\section*{Question}

A metal film consists of a host metal and a small atomic fraction $c$ of a solute. The plasma removes the host at a known rate, while the solute leaves only when ions remove it. If the solute is removed more slowly than the host, site for site, solute atoms collect on the receding surface and slow the etch.

\begin{itemize}
\item[(a)] Set up the balance of solute atoms on the surface.
\item[(b)] Find the steady solute coverage and the steady etch rate.
\item[(c)] Reduce both to their forms for small $c$ and bound the error of this step.
\item[(d)] Confirm the etch rate by counting the time each atom spends at the surface.
\item[(e)] Find how the rate responds to the ion flux and to the clean-host rate, and find the ion flux needed for a prescribed rate.
\item[(f)] Find how the coverage builds up on a fresh surface, and the additional depth etched meanwhile.
\item[(g)] Apply the results to a model aluminium film with copper in a BCl$_3$/Cl$_2$ plasma.
\end{itemize}

\section*{Premises and conventions}

\begin{enumerate}
\item The alloy is random and substitutional. It has $n$ atoms per unit volume, a fraction $c$ of them solute, with $0<c<1$. The pure host has the same $n$.
\item The surface has $N_s$ sites per unit area. Each site is the top of a column of metal atoms and holds one metal atom, host or solute. Adsorbed chlorine is not counted as an occupant. When a metal atom leaves, the next atom of its column becomes the occupant, and it is a solute atom with probability $c$, whatever atom has left.
\item The coverage $\theta$ is the fraction of sites that hold a solute atom. The etch rate $R$ is the recession speed of the surface, averaged over the sites.
\item A site that holds a host atom loses it at the same rate as a site on the pure host under the same plasma. The pure host recedes at $R_0$. This rate includes every chemical and ion-assisted path of host removal.
\item Solute atoms are removed by ions alone. The ion flux $J_i$ is the number of ions per unit area and time. The yield $Y$ is the number of solute atoms removed per ion that strikes a solute-covered site. Such an ion removes no host atom from beneath the solute.
\item Solute atoms do not return to the surface from the gas, and they do not move between sites. The quantities $R_0$, $Y$ and $J_i$ depend neither on $\theta$ nor on surface relief, and they are constant in time.
\end{enumerate}

All fluxes below are numbers of atoms per unit area and time.

\section*{(a) Balance of solute atoms}

A pure host that recedes at $R_0$ loses $nR_0$ atoms per unit area and time. On the alloy a fraction $1-\theta$ of the sites holds host atoms, and by premise 4 each of these sites behaves as on the pure host. The host flux leaving the surface is
\begin{equation}
\Gamma_h=nR_0(1-\theta).
\label{host}
\end{equation}
A fraction $\theta$ of the ions strikes solute-covered sites, and each of these ions removes $Y$ solute atoms on average. The solute flux leaving the surface is
\begin{equation}
\Gamma_s=YJ_i\theta.
\label{solute}
\end{equation}
Each departure exposes one new atom, so the number of occupied sites stays at $N_s$. The surface therefore consumes the solid at the rate at which atoms leave. A recession speed $R$ consumes $nR$ atoms per unit area and time, and so
\begin{equation}
nR=\Gamma_h+\Gamma_s.
\label{recession}
\end{equation}
Of the newly exposed atoms, a fraction $c$ is solute. The number of solute atoms on the surface is $N_s\theta$ per unit area. It grows by exposure and falls by removal:
\begin{equation}
N_s\frac{d\theta}{dt}=c\,(\Gamma_h+\Gamma_s)-\Gamma_s .
\label{balance}
\end{equation}
The term $c\,\Gamma_s$ accounts for solute atoms that are uncovered when another solute atom leaves. Inserting (\ref{host}) and (\ref{solute}) and collecting terms gives
\begin{equation}
N_s\frac{d\theta}{dt}=c\,nR_0(1-\theta)-(1-c)\,YJ_i\theta .
\label{ode}
\end{equation}

\section*{(b) Steady coverage and steady rate}

In the steady state the left side of (\ref{balance}) vanishes. With (\ref{recession}) this means
\begin{equation}
\Gamma_s=c\,nR,\qquad \Gamma_h=(1-c)\,nR .
\label{stoich}
\end{equation}
The two elements leave in the proportion in which the solid contains them. The surface composition adjusts until this holds.

Define the dimensionless supply ratio
\begin{equation}
u=\frac{c\,nR_0}{YJ_i}.
\label{u}
\end{equation}
Its numerator is the solute flux that an unshielded surface would uncover at the recession speed $R_0$. Its denominator is the flux that ions would remove from a surface fully covered by solute.

Setting the right side of (\ref{ode}) to zero and dividing by $YJ_i$ gives
\begin{equation}
u(1-\theta)=(1-c)\theta .
\end{equation}
Moving the terms in $\theta$ to one side gives $u=(1-c+u)\theta$, so the steady coverage is
\begin{equation}
\theta_s=\frac{u}{1-c+u}.
\label{thetafull}
\end{equation}
The uncovered fraction follows by subtraction:
\begin{equation}
1-\theta_s=\frac{1-c}{1-c+u}.
\end{equation}
The second relation in (\ref{stoich}), combined with (\ref{host}), gives $R=R_0(1-\theta_s)/(1-c)$. The factor $1-c$ cancels, and
\begin{equation}
R=\frac{R_0}{1-c+u}.
\label{Rfull}
\end{equation}

A special case checks the bookkeeping. If ions remove solute as fast as the plasma removes host, then $YJ_i=nR_0$, and (\ref{u}) gives $u=c$. Equations (\ref{thetafull}) and (\ref{Rfull}) then give $\theta_s=c$ and $R=R_0$: the surface has the bulk composition and the alloy etches like the host. For $YJ_i<nR_0$ one has $u>c$, hence $\theta_s>c$ and $R<R_0$. Self-masking therefore requires that the solute be removed more slowly than the host, site for site.

\section*{(c) Small solute fraction}

Let $c\ll1$ while $u$ keeps any positive value. The ratio $u$ need not be small, because $c$ is multiplied in it by $nR_0/(YJ_i)$, which can be large. Dropping $c$ beside $1$, but keeping $u$, turns (\ref{thetafull}) and (\ref{Rfull}) into
\begin{equation}
\theta_s\simeq\frac{u}{1+u},\qquad
R\simeq\frac{R_0}{1+u},\qquad
u=\frac{c\,nR_0}{YJ_i}.
\label{main}
\end{equation}
This is the required result.

The error has a bound that does not depend on $u$. Both full forms exceed their small-$c$ forms by the same factor,
\begin{equation}
\frac{1+u}{1-c+u}=1+\frac{c}{1-c+u}.
\end{equation}
Since $u>0$, the last term is positive and smaller than $c/(1-c)$. The relative excess of the full forms over (\ref{main}) is therefore below $c/(1-c)$, whether the masking is weak or strong.

\section*{(d) Confirmation from dwell times}

Follow one column of atoms instead of the whole surface. By (\ref{host}), the $N_s(1-\theta)$ host atoms on unit area leave at the total rate $nR_0(1-\theta)$. A host atom at the top of its column therefore leaves with probability $nR_0/N_s$ per unit time. By (\ref{solute}), a solute atom leaves with probability $YJ_i/N_s$ per unit time. For a constant probability $a$ per unit time the mean waiting time is
\begin{equation}
\int_0^\infty t\,a\,e^{-at}\,dt=\frac1a .
\end{equation}
The mean dwell times of host and solute atoms are thus
\begin{equation}
\tau_h=\frac{N_s}{nR_0},\qquad \tau_s=\frac{N_s}{YJ_i}.
\end{equation}
A thickness $L$ contains $nL/N_s$ atoms per column. On average a fraction $1-c$ of them is host and a fraction $c$ is solute. Each atom must leave before the next one is exposed, so the times add. The mean time to consume the thickness $L$ is
\begin{equation}
\frac{nL}{N_s}\left[(1-c)\tau_h+c\,\tau_s\right]
=L\left[\frac{1-c}{R_0}+\frac{c\,n}{YJ_i}\right].
\end{equation}
Over a large thickness the mean speed is $L$ divided by this time, which gives
\begin{equation}
\frac1R=\frac{1-c}{R_0}+\frac{c\,n}{YJ_i}.
\label{series}
\end{equation}
Multiplying by $R_0$ and using (\ref{u}) gives $R_0/R=1-c+u$, in agreement with (\ref{Rfull}). The fraction of time during which the top atom is solute is
\begin{equation}
\frac{c\,\tau_s}{(1-c)\tau_h+c\,\tau_s}=\frac{u}{1-c+u},
\end{equation}
because $c\,\tau_s/\tau_h=u$. This is the coverage (\ref{thetafull}).

Equation (\ref{series}) also gives the limit of fast host chemistry. As $R_0\to\infty$ with the other quantities fixed, the first term vanishes and
\begin{equation}
R\to\frac{YJ_i}{c\,n}.
\end{equation}
The rate is then set by the ions that clear the solute, and faster host removal no longer raises it.

\section*{(e) Response to the two fluxes}

Take the logarithm of (\ref{Rfull}):
\begin{equation}
\ln R=\ln R_0-\ln(1-c+u).
\end{equation}
At fixed $R_0$, $Y$ and $c$, equation (\ref{u}) gives $\partial u/\partial\ln J_i=-u$. At fixed $J_i$, $Y$ and $c$ it gives $\partial u/\partial\ln R_0=u$. Therefore
\begin{equation}
\frac{\partial\ln R}{\partial\ln J_i}=\frac{u}{1-c+u}=\theta_s,
\qquad
\frac{\partial\ln R}{\partial\ln R_0}=1-\frac{u}{1-c+u}=1-\theta_s .
\label{sens}
\end{equation}
The local exponent of the ion flux equals the solute coverage, and that of the clean-host rate equals the uncovered fraction. The exponents add to one, so multiplying $J_i$ and $R_0$ by a common factor multiplies $R$ by that factor.

Suppose next that the alloy is to etch at a fraction $r$ of the clean-host rate, with $0<r<1$. In the small-$c$ form (\ref{main}) this means $1+u=1/r$, or $u=(1-r)/r$. Solving (\ref{u}) for the ion flux gives
\begin{equation}
J_r=\frac{r}{1-r}\,\frac{c\,nR_0}{Y}.
\label{Jr}
\end{equation}
The derivation holds $R_0$ fixed while the ion flux changes.

\section*{(f) Build-up on a fresh surface}

Equation (\ref{ode}) is linear in $\theta$ and can be written
\begin{equation}
\frac{d\theta}{dt}=-k(\theta-\theta_s),\qquad
k=\frac{c\,nR_0+(1-c)YJ_i}{N_s}=\frac{YJ_i}{N_s}(1-c+u).
\label{k}
\end{equation}
Indeed, the coefficient of $\theta$ in (\ref{ode}), divided by $N_s$, is $-k$, and the right side vanishes at $\theta_s$. A fresh surface of the random alloy has the bulk composition, $\theta(0)=c$. The solution is
\begin{equation}
\theta(t)=\theta_s-(\theta_s-c)\,e^{-kt}.
\label{transient}
\end{equation}

Let $v(t)$ be the etch rate at time $t$, and let $R$ remain the steady rate. Equations (\ref{host}) to (\ref{recession}) give
\begin{equation}
v(t)=R_0-\left(R_0-\frac{YJ_i}{n}\right)\theta(t).
\end{equation}
Subtracting the same expression at $\theta=\theta_s$ leaves
\begin{equation}
v(t)-R=\left(R_0-\frac{YJ_i}{n}\right)(\theta_s-c)\,e^{-kt}.
\end{equation}
Integration from $0$ to $t$ gives the etched depth, averaged over the sites,
\begin{equation}
z(t)=Rt+\delta\left(1-e^{-kt}\right),\qquad
\delta=\left(R_0-\frac{YJ_i}{n}\right)\frac{\theta_s-c}{k}.
\label{depth}
\end{equation}
To simplify $\delta$, use $YJ_i/n=cR_0/u$, which is (\ref{u}) rearranged. The first factor becomes $R_0(u-c)/u$. From (\ref{thetafull}),
\begin{equation}
\theta_s-c=\frac{u-c(1-c+u)}{1-c+u}=\frac{(1-c)(u-c)}{1-c+u}.
\label{diff}
\end{equation}
Inserting both expressions and $k$ from (\ref{k}), with $R_0/(uYJ_i)=1/(cn)$, gives
\begin{equation}
\delta=\frac{N_s}{n}\,\frac{(1-c)(u-c)^2}{c\,(1-c+u)^2}
=\frac{N_s}{n}\,\frac{(\theta_s-c)^2}{c(1-c)} .
\label{delta}
\end{equation}
The last step uses the square of (\ref{diff}). The length $N_s/n$ is the thickness of solid that holds one atom per site. The depth $\delta$ is what the fresh surface gains over steady etching from the start.

\section*{(g) Numerical illustration}

A model aluminium film contains 0.5 percent copper by mass and is etched in a BCl$_3$/Cl$_2$ plasma. Aluminium is the host. Copper is treated as the solute that ions alone remove. The film is 500 nm thick and starts with a fresh, oxide-free alloy surface. The atomic masses are 26.98 amu for aluminium and 63.55 amu for copper.

The following parameters are assumed:
\begin{itemize}
\item atomic density $n$: 6 × 10²² cm$^{-3}$;
\item clean-host rate $R_0$: 10 nm/s;
\item ion flux $J_i$: 10¹⁵ cm$^{-2}$\,s$^{-1}$;
\item solute yield $Y$: 0.3 atoms per ion;
\item site density $N_s$: 1.5 × 10¹⁵ cm$^{-2}$.
\end{itemize}
The results therefore belong to the model film.

\textbf{Atomic fraction.} The balance counts atoms, so the mass fraction $w$ must be converted. Unit mass of alloy contains copper and aluminium atoms in the ratio $w/M_{\mathrm{Cu}}$ to $(1-w)/M_{\mathrm{Al}}$, hence
\begin{equation}
c=\frac{w/M_{\mathrm{Cu}}}{w/M_{\mathrm{Cu}}+(1-w)/M_{\mathrm{Al}}}.
\end{equation}
This gives $c$ = 0.213 atomic percent.

\textbf{Coverage and rate.} The solute supply at the clean-host rate, $c\,nR_0$, is 1.28 × 10¹⁴ cm$^{-2}$\,s$^{-1}$. The removal capacity $YJ_i$ is 3.00 × 10¹⁴ cm$^{-2}$\,s$^{-1}$. Their ratio is $u$ = 0.426. Equation (\ref{main}) then gives
\begin{itemize}
\item steady copper coverage $\theta_s$ = 0.299;
\item steady etch rate $R$ = 7.01 nm/s, which is 70.1 percent of the clean-host rate.
\end{itemize}
As a check, the copper flux removed by ions, $YJ_i\theta_s$, is 8.96 × 10¹³ cm$^{-2}$\,s$^{-1}$. The copper flux supplied by the receding film, $c\,nR$, is 8.96 × 10¹³ cm$^{-2}$\,s$^{-1}$. The two agree. The full form (\ref{Rfull}) raises the rate by 0.15 percent, below the bound $c/(1-c)$ of 0.21 percent.

\textbf{Ion flux for a higher rate.} For the alloy to etch at a fraction $r$ = 0.9 of the clean-host rate, (\ref{Jr}) requires an ion flux of 3.83 × 10¹⁵ cm$^{-2}$\,s$^{-1}$ at fixed $R_0$ and $Y$. This is 3.83 times the assumed flux.

The steady etch rate rises nearly in proportion to the ion flux when the flux is low, and levels off towards the clean-host rate when it is high. The plot shows $R$ from (\ref{main}) against $J_i$, together with the lower of the two limits $YJ_i/(cn)$ and $R_0$, at fixed $R_0$ = 10 nm/s, $Y$ = 0.3 and $c$ = 0.213 atomic percent. The limits meet at $u=1$, an ion flux of 4.26 × 10¹⁴ cm$^{-2}$\,s$^{-1}$, where the alloy etches at half the clean-host rate.

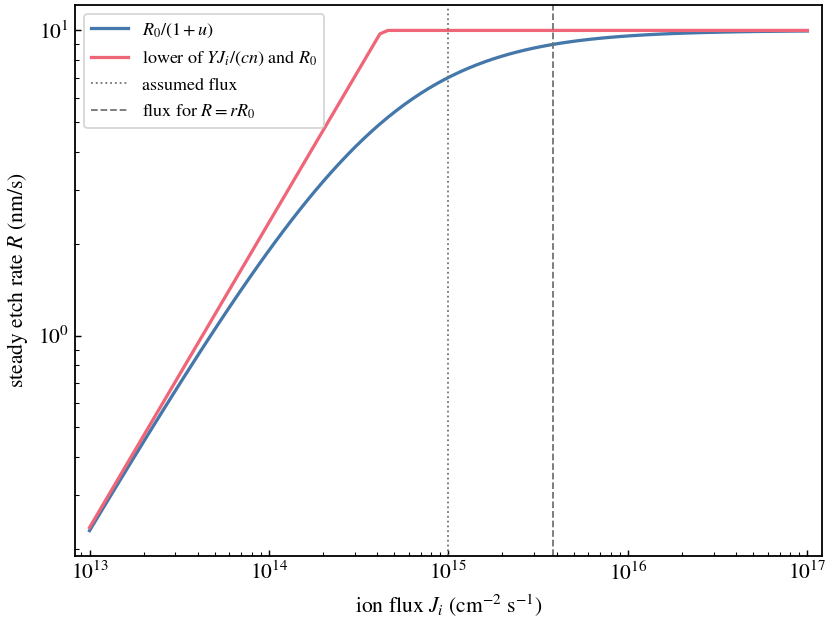

\textbf{Time for the mean etched depth to reach the film thickness.} With the full forms, the relaxation time $1/k$ is 3.51 s, and the additional depth $\delta$ from (\ref{delta}) is 10.4 nm. In a layer of this alloy so thick that no column is exhausted, the mean etched depth is $z(t)$ in (\ref{depth}). Setting it equal to the film thickness and solving for $t$ gives 69.7 s. In a thick layer of the pure host the mean etched depth reaches the same value after 50 s. In this model, a copper content of 0.213 atomic percent lengthens this time by 39.4 percent.